\section*{Response of nuclear energy-loss straggling to changes of beam and layer}

\subsection*{The question}

A beam of $300$ keV hydrogen ions enters a germanium layer $200$ nm thick at normal incidence. Each ion gives some energy to the target nuclei, and the amount varies from ion to ion. The variance $\Omega^2$ of this amount is the nuclear energy-loss straggling, and $\Omega$ is its standard deviation. In which direction, and by how much, does $\Omega^2$ move when one of the following changes is made and everything else is held fixed?

\begin{enumerate}
\item The layer is made twice as thick, or it is tilted.
\item The beam energy is doubled or halved.
\item Hydrogen is replaced by deuterium.
\item Hydrogen is replaced by boron.
\item Germanium is replaced by silicon.
\item Ions that suffer a large deflection are left out of the count.
\end{enumerate}

We first derive the variance and write it as a number of hard collisions times the square of an energy. Each change is then predicted from these two factors and afterwards calculated.

\subsection*{Premises and notation}

The ion has atomic number $Z_1$, mass $M_1$ and laboratory energy $E$. The target atoms have atomic number $Z_2$, mass $M_2$ and number density $N$. With $q$ the elementary charge and $\epsilon_0$ the vacuum permittivity, we write
\begin{equation}
e^2=\frac{q^2}{4\pi\epsilon_0}=1.440\ \mathrm{eV\,nm},\qquad k=Z_1Z_2e^2 .
\end{equation}
The reference case has $Z_1=1$, $M_1=1.008$ amu, $Z_2=32$ and $M_2=72.63$ amu. The density is an assumed parameter, $N=4.4 \times 10^{22}\ \mathrm{cm^{-3}}$, so the numerical results belong to a model layer with the nuclear charge and mass of germanium. The results hold under four premises.

\begin{itemize}
\item Each collision is an elastic, classical, nonrelativistic encounter with one free atom at rest.
\item The atoms are placed at random, with no channelling, and the collisions are independent events with Poisson statistics.
\item The layer is thin: every ion is assigned the same path length $x$ and the same energy $E$ at each collision.
\item The loss $Q$ is the energy given to nuclei, with losses to electrons excluded. Its statistics are taken over all incident ions, whatever their final direction, until the sixth change restricts the count.
\end{itemize}

\subsection*{The variance for Rutherford collisions}

Divide the range of the energy transfer $T$ in one collision into narrow intervals, and let interval $i$ have the cross-section $\Delta\sigma_i$. The number $n_i$ of collisions that an ion makes in this interval is a Poisson variable, so its mean and its variance both equal $Nx\,\Delta\sigma_i$. The loss is $Q=\sum_i n_iT_i$. Because the $n_i$ are independent, their means add with weights $T_i$ and their variances add with weights $T_i^2$:
\begin{equation}
\langle Q\rangle=Nx\int T\,d\sigma,\qquad \Omega^2=Nx\int T^2\,d\sigma .
\label{eq:moments}
\end{equation}

For an ion of speed $v$, the centre of mass moves at $v_c=M_1v/(M_1+M_2)$. In that frame the target atom has speed $v_c$, and the collision turns its velocity through an angle $\theta$. Its laboratory speed afterwards is $2v_c\sin(\theta/2)$, so it takes up the energy
\begin{equation}
T=T_m\sin^2\frac{\theta}{2},\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .
\label{eq:Tm}
\end{equation}
We write $t=T/T_m$ for the transfer as a fraction of its maximum.

For the Coulomb potential $k/r$, Rutherford's law connects the angle to the impact parameter $p$:
\begin{equation}
\tan\frac{\theta}{2}=\frac{b}{2p},\qquad b=\frac{k}{E_c},\qquad E_c=\frac{M_2}{M_1+M_2}\,E .
\label{eq:b}
\end{equation}
Here $E_c$ is the energy in the centre-of-mass frame and $b$ is the distance of closest approach in a head-on collision. It follows that $t=1/(1+4p^2/b^2)$, or $p^2=(b^2/4)(1/t-1)$. The cross-section $d\sigma=\pi\,|d(p^2)|$ is then
\begin{equation}
d\sigma=\sigma_0\,\frac{dt}{t^2},\qquad \sigma_0=\frac{\pi b^2}{4},\qquad 0<t\le 1 .
\label{eq:ruth}
\end{equation}
Call a collision hard if $t>1/2$, which means $p<b/2$. The cross-section for hard collisions is $\sigma_0$, and their mean number per ion is $\nu=Nx\sigma_0$.

In the variance, the weight $T^2=T_m^2t^2$ cancels the $1/t^2$ of Eq.~\eqref{eq:ruth}. With the subscript $R$ for Rutherford scattering,
\begin{equation}
\Omega_R^2=Nx\,\sigma_0T_m^2\int_0^1dt=\nu\,T_m^2 .
\label{eq:nuT}
\end{equation}
The integrand is constant, so equal intervals of $T$ contribute equally, and the hard collisions supply half of the variance. Equations~\eqref{eq:Tm} and \eqref{eq:b} give $bT_m=4kM_1/(M_1+M_2)$, from which the energy has dropped out. Hence
\begin{equation}
\boxed{\;\Omega_R^2=4\pi Nx\,(Z_1Z_2e^2)^2\left(\frac{M_1}{M_1+M_2}\right)^2\;}
\label{eq:main}
\end{equation}

For reasoning about a light ion, $M_1\ll M_2$, the two factors of Eq.~\eqref{eq:nuT} and their product scale as
\begin{equation}
\nu\propto Nx\left(\frac{Z_1Z_2}{E}\right)^2,\qquad
T_m\propto\frac{M_1}{M_2}\,E,\qquad
\Omega_R^2\propto Nx\,(Z_1M_1)^2\left(\frac{Z_2}{M_2}\right)^2 .
\label{eq:rule}
\end{equation}
The full result, Eq.~\eqref{eq:main}, differs from this light-ion rule by the recoil factor $(1+M_1/M_2)^{-2}$, which decreases as the mass ratio $M_1/M_2$ grows.

\subsection*{Why this is a high-energy limit}

To include screening by the atomic electrons, take the model potential
\begin{equation}
U(r)=k\left(\frac1r-\frac1a\right)\quad (r<a),\qquad U(r)=0\quad (r\ge a).
\end{equation}
The screening radius is an assumed parameter, $a=0.015$ nm, and we keep this value for every ion and target below. Define the reduced energy $\varepsilon$ and an abbreviation $A$ by
\begin{equation}
\varepsilon=\frac{a}{b}=\frac{aE_c}{k},\qquad A=4\varepsilon(\varepsilon+1).
\end{equation}
With $s=p/a<1$ and $u=a/r$, the classical deflection integral splits into a force-free part, which gives $\arcsin s$, and a part inside the radius $a$:
\begin{equation}
\frac{\theta}{2}=\frac{\pi}{2}-\arcsin s-\int_1^{u_0}\frac{s\,du}{\sqrt{1-(u-1)/\varepsilon-s^2u^2}} .
\end{equation}
The upper limit $u_0$ is the positive zero of the expression under the root. Completing the square gives the value $\pi/2-\chi$ for the integral, where
\begin{equation}
\sin\chi=\frac{1+2\varepsilon s^2}{\sqrt{1+As^2}},\qquad
\cos\chi=\frac{2\varepsilon s\sqrt{1-s^2}}{\sqrt{1+As^2}} .
\end{equation}
Thus $\theta/2=\chi-\arcsin s$. The subtraction formula for the sine gives $t$, and solving for $s^2=(1-t)/(1+At)$ gives the cross-section $\pi a^2|d(s^2)|$:
\begin{equation}
t=\frac{1-s^2}{1+As^2},\qquad d\sigma=\pi a^2\,\frac{1+A}{(1+At)^2}\,dt .
\label{eq:screened}
\end{equation}

Insert this in Eq.~\eqref{eq:moments} and use $\pi a^2=4\varepsilon^2\sigma_0$. The collisions with $t$ up to a limit $\tau$ contribute the variance $\Omega_R^2\,G(\varepsilon,\tau)$, where
\begin{equation}
G(\varepsilon,\tau)=\frac{4\varepsilon^2(1+A)}{A^3}\left[A\tau-2\ln(1+A\tau)+\frac{A\tau}{1+A\tau}\right].
\label{eq:G}
\end{equation}
When all collisions are counted, $\tau=1$, and the screening factor is
\begin{equation}
G(\varepsilon,1)=\frac{\varepsilon}{\varepsilon+1}\left[1+\frac2A-\frac{2(1+A)\ln(1+A)}{A^2}\right]
=1-\frac1\varepsilon+O\!\left(\frac{\ln\varepsilon}{\varepsilon^2}\right).
\label{eq:Glarge}
\end{equation}
Since $\varepsilon\propto E$, Eq.~\eqref{eq:main} is the high-energy limit of the screened variance. High energy means $\varepsilon\gg1$: the hard collisions take place far inside the screening radius.

The direction of approach follows from Eq.~\eqref{eq:screened} written in terms of $w=2p/b$:
\begin{equation}
t=\frac{1-w^2/(4\varepsilon^2)}{1+(1+1/\varepsilon)\,w^2},\qquad d\sigma=\sigma_0\,d(w^2),\qquad w<2\varepsilon .
\end{equation}
At each $w$ the transfer grows with $\varepsilon$ towards its Rutherford value $1/(1+w^2)$, and the range of $w$ grows too. Therefore $G(\varepsilon,1)$ rises with energy and stays below 1.

The same cross-section gives the mean nuclear loss,
\begin{equation}
\langle Q\rangle=Nx\,\pi a^2T_m\,\frac{(1+A)\ln(1+A)-A}{A^2}.
\label{eq:mean}
\end{equation}
For $\varepsilon\gg1$ this becomes $\nu T_m(\ln A-1)$, with $\nu T_m=\pi Nxk^2M_1/(M_2E)$. Apart from the logarithm, the mean contains one power of $T_m$ where the variance contains two.

\subsection*{The reference case}

For $300$ keV hydrogen in the model germanium layer, the areal density is $Nx=8.80 \times 10^{17}\ \mathrm{cm^{-2}}$ and the head-on distance is $b=1.56 \times 10^{-4}$ nm. The two factors and their product are
\begin{equation}
\nu=1.68 \times 10^{-4},\qquad T_m=16.2\ \mathrm{keV},\qquad \Omega_R^2=4.40 \times 10^{4}\ \mathrm{eV^2},
\end{equation}
so that $\Omega_R=210$ eV. The reduced energy is $\varepsilon=96.3$, and the screening factor is $G(\varepsilon,1)=0.9892$.

Equation~\eqref{eq:mean} gives $\langle Q\rangle=25.6$ eV, which is smaller than the standard deviation. The probability of at least one hard collision is $1-\exp(-\nu)$, or one ion in $6000$. These rare collisions carry half of $\Omega_R^2$.

\subsection*{Change 1: a thicker or tilted layer}

\textbf{Reasoning.} A longer path leaves each collision as it was, so $T_m$ and $\varepsilon$ stay fixed, while $\nu$ grows in proportion to the path. Doubling the thickness should double the variance and raise $\Omega$ by the factor $\sqrt2$. Tilting the layer by an angle $\varphi$ from normal incidence lengthens the path by $1/\cos\varphi$. For a small tilt, with $\varphi$ in radians, the variance should rise by the fraction $\varphi^2/2$.

\textbf{Calculation.} At $400$ nm, Eq.~\eqref{eq:main} gives $\Omega_R=297$ eV. The mean loss doubles as well, so the relative spread $\Omega/\langle Q\rangle$ falls by the factor $\sqrt2$. For a tilt of $7^\circ$ at the original thickness, the estimate is a rise of $0.746$\%, and the factor $1/\cos\varphi$ gives $0.751$\%. Density and thickness enter through the product $Nx$, so a given fractional change of $N$ acts like the same fractional change of $x$.

\subsection*{Change 2: a different beam energy}

\textbf{Reasoning.} Doubling $E$ halves $b$, so hard collisions become four times rarer. It also doubles $T_m$, so each of them weighs four times more in the variance. The two effects cancel, and $\Omega_R^2$ should not move. With screening, the deficit $1/\varepsilon$ of Eq.~\eqref{eq:Glarge} is halved. In terms of the reference value of $\varepsilon$, the screened variance should rise by the fraction $1/(2\varepsilon)$, or $0.52$\%. Halving $E$ doubles the deficit and should lower the variance by $1/\varepsilon$, or $1.04$\%.

\textbf{Calculation.} At $600$ keV we find $\nu=4.19 \times 10^{-5}$ and $T_m=32.4$ keV. At $150$ keV we find $\nu=6.70 \times 10^{-4}$ and $T_m=8.10$ keV. Both pairs give $\Omega_R=210$ eV, the reference value. Equation~\eqref{eq:G} shows that the screened variance rises by $0.55$\% at the higher energy and falls by $1.14$\% at the lower one. The mean loss moves the opposite way and by a larger fraction: it is $14.7$ eV at the higher energy and $43.4$ eV at the lower.

The standard deviation of the nuclear loss is plotted against beam energy, together with the mean loss, for hydrogen in the 200 nm model germanium layer with $a=0.015$ nm and the thin-layer premise kept at every energy. The screened value $\Omega=\Omega_R\sqrt{G(\varepsilon,1)}$ rises towards the constant Rutherford value of 210 eV and has almost reached it at the reference energy. Over the range where $\Omega$ is nearly flat, the mean loss $\langle Q\rangle$ keeps falling.

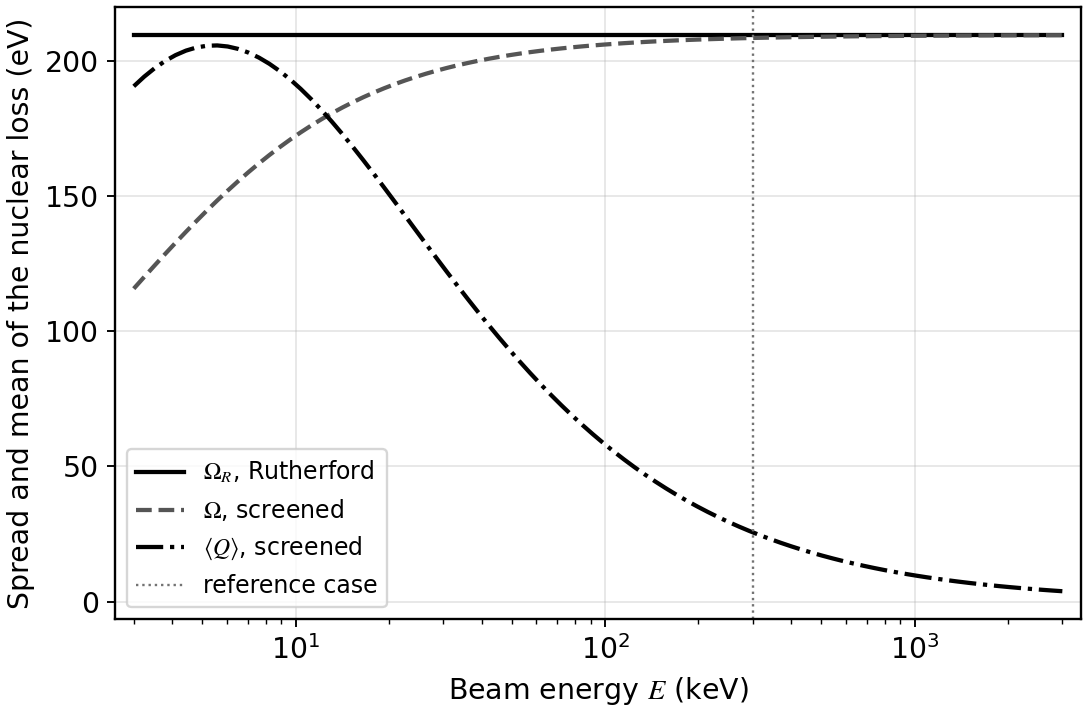

The cancellation lets us relax the premise of constant energy. Suppose the ion slows along its path according to any prescribed energy profile, for example through a steady loss to electrons. Each independent slice $dx$ adds a Rutherford variance that does not contain the local energy, and the sum over slices is again Eq.~\eqref{eq:main}.

\subsection*{Change 3: deuterium in place of hydrogen}

\textbf{Reasoning.} The charge is unchanged, so by Eq.~\eqref{eq:rule} the number of hard collisions stays nearly the same. The mass rises to $2.014$ amu, which nearly doubles $T_m$. The variance should therefore grow nearly fourfold; the squared ratio of the ion masses is $3.99$. The recoil factor should bring the result somewhat below this estimate.

\textbf{Calculation.} The number $\nu$ is multiplied by $1.03$, and $T_m$ rises to $31.5$ keV. The variance is multiplied by $3.89$, giving $\Omega_R=413$ eV. For a small change of mass, Eq.~\eqref{eq:main} gives the sensitivities
\begin{equation}
\frac{\partial\ln\Omega_R^2}{\partial\ln M_1}=-\frac{\partial\ln\Omega_R^2}{\partial\ln M_2}=\frac{2M_2}{M_1+M_2},
\label{eq:sens}
\end{equation}
equal to $1.97$ in the reference case. A heavier ion raises the variance, and a heavier target isotope lowers it.

\subsection*{Change 4: boron in place of hydrogen}

\textbf{Reasoning.} Boron has $Z_1=5$, and we take $M_1=11.01$ amu. Both factors now move upward: the larger charge makes hard collisions more frequent, and the larger mass makes them more energetic. The light-ion rule predicts the square of the ratio of the products $Z_1M_1$, a factor of $2980$. Two corrections should reduce it. The recoil factor is smaller than for hydrogen, and the larger $b$ lowers $\varepsilon$ and with it the screening factor.

\textbf{Calculation.} The number $\nu$ is multiplied by $32.3$, and $T_m$ rises to $137$ keV. Equation~\eqref{eq:main} gives a variance $2310$ times the reference value, with $\Omega_R=10.1$ keV. The reduced energy falls to $\varepsilon=17.0$, where $G(\varepsilon,1)=0.935$, so the ratio of the screened variances is $2180$. To regain the reduced energy of the reference case, and hence the same closeness to the high-energy limit, the boron beam would need $1.70$ MeV.

\subsection*{Change 5: silicon in place of germanium}

\textbf{Reasoning.} Take $Z_2=14$ and $M_2=28.09$ amu, and keep the assumed density, so that the two model layers contain equal numbers of atoms per unit area. The two factors now compete. The smaller nuclear charge makes hard collisions rarer, while the lighter nucleus takes more energy in each. By Eq.~\eqref{eq:rule} the outcome is set by $Z_2/M_2$, which is $0.498$ per amu for silicon and $0.441$ per amu for germanium. The variance should rise, by a factor near $1.28$, less a small recoil correction. The mean loss scales as $Z_2^2/M_2$ apart from its logarithm, and that quantity is multiplied by $0.495$, so the mean should fall.

\textbf{Calculation.} The number $\nu$ is multiplied by $0.200$, and $T_m$ rises to $40.1$ keV. The variance is multiplied by $1.23$, giving $\Omega_R=232$ eV. The reduced energy rises to $215$, and the ratio of the screened variances is $1.23$. The mean loss falls from $25.6$ eV to $14.9$ eV. In this comparison the layer with the smaller mean nuclear loss has the larger nuclear straggling.

\subsection*{Change 6: leaving out strongly deflected ions}

\textbf{Reasoning.} Return to the reference case, and keep those ions for which no single collision gives a laboratory deflection above a limit $\psi$. This removes the largest transfers, so the variance must fall. For a light ion the laboratory and centre-of-mass angles nearly coincide, so the largest remaining transfer is close to $T_m\sin^2(\psi/2)$. Because the variance is spread evenly over $T$, the fraction retained should be close to $\sin^2(\psi/2)$. That is one half for a right angle and $0.00760$ for $\psi=10^\circ$.

\textbf{Calculation.} In the centre-of-mass frame the ion moves at $v-v_c=(M_2/M_1)\,v_c$. Adding the velocity of that frame gives $\tan\psi=\sin\theta/(\cos\theta+M_1/M_2)$. For $M_1<M_2$ the limiting angle and the limiting transfer are therefore
\begin{equation}
\theta=\psi+\arcsin\!\left(\frac{M_1}{M_2}\sin\psi\right),\qquad \tau=\sin^2\frac{\theta}{2}.
\end{equation}
The collision counts in different intervals of $T$ are independent, so discarding ions with a transfer above $\tau T_m$ leaves the statistics of the smaller transfers unchanged. The integral in Eq.~\eqref{eq:nuT} now ends at $\tau$. By Eq.~\eqref{eq:ruth}, the mean number of collisions above the limit is $\nu(1/\tau-1)$. The variance of the retained ions and the fraction $f$ of ions discarded are thus
\begin{equation}
\Omega_{R,\psi}^2=\tau\,\Omega_R^2,\qquad f=1-\exp\!\left[-\nu\left(\frac1\tau-1\right)\right].
\end{equation}
For a right angle, $\tau=(1+M_1/M_2)/2=0.507$ and $f=1.63 \times 10^{-4}$. For $\psi=10^\circ$, $\tau=0.00781$ and $f=0.0211$. In the second case, discarding $2.1$\% of the ions lowers the standard deviation from $210$ eV to $18.5$ eV. With screening, the fraction of the variance retained is $G(\varepsilon,\tau)/G(\varepsilon,1)$.

\subsection*{The responses side by side}

The three middle columns give the variance after the change divided by the reference variance: first as estimated by reasoning without screening, then as calculated for Rutherford collisions, and then as calculated for the screened model. The last column is the Rutherford standard deviation after the change, to be compared with the reference value of $210$ eV.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Estimate & Rutherford & Screened & $\Omega_R$ (eV)\\
\hline
Thickness doubled & 2 & 2 & 2 & $297$\\
Tilt of $7^\circ$ & $1.0075$ & $1.0075$ & $1.0075$ & $211$\\
Energy doubled & 1 & 1 & $1.0055$ & $210$\\
Energy halved & 1 & 1 & $0.9886$ & $210$\\
H to D & $3.99$ & $3.89$ & $3.88$ & $413$\\
H to B & $2980$ & $2310$ & $2180$ & $1.01 \times 10^{4}$\\
Ge to Si & $1.28$ & $1.23$ & $1.23$ & $232$\\
Limit at a right angle & $1/2$ & $0.507$ & $0.507$ & $149$\\
Limit at $10^\circ$ & $0.00760$ & $0.00781$ & $0.00753$ & $18.5$\\
\hline
\end{tabular}
\end{center}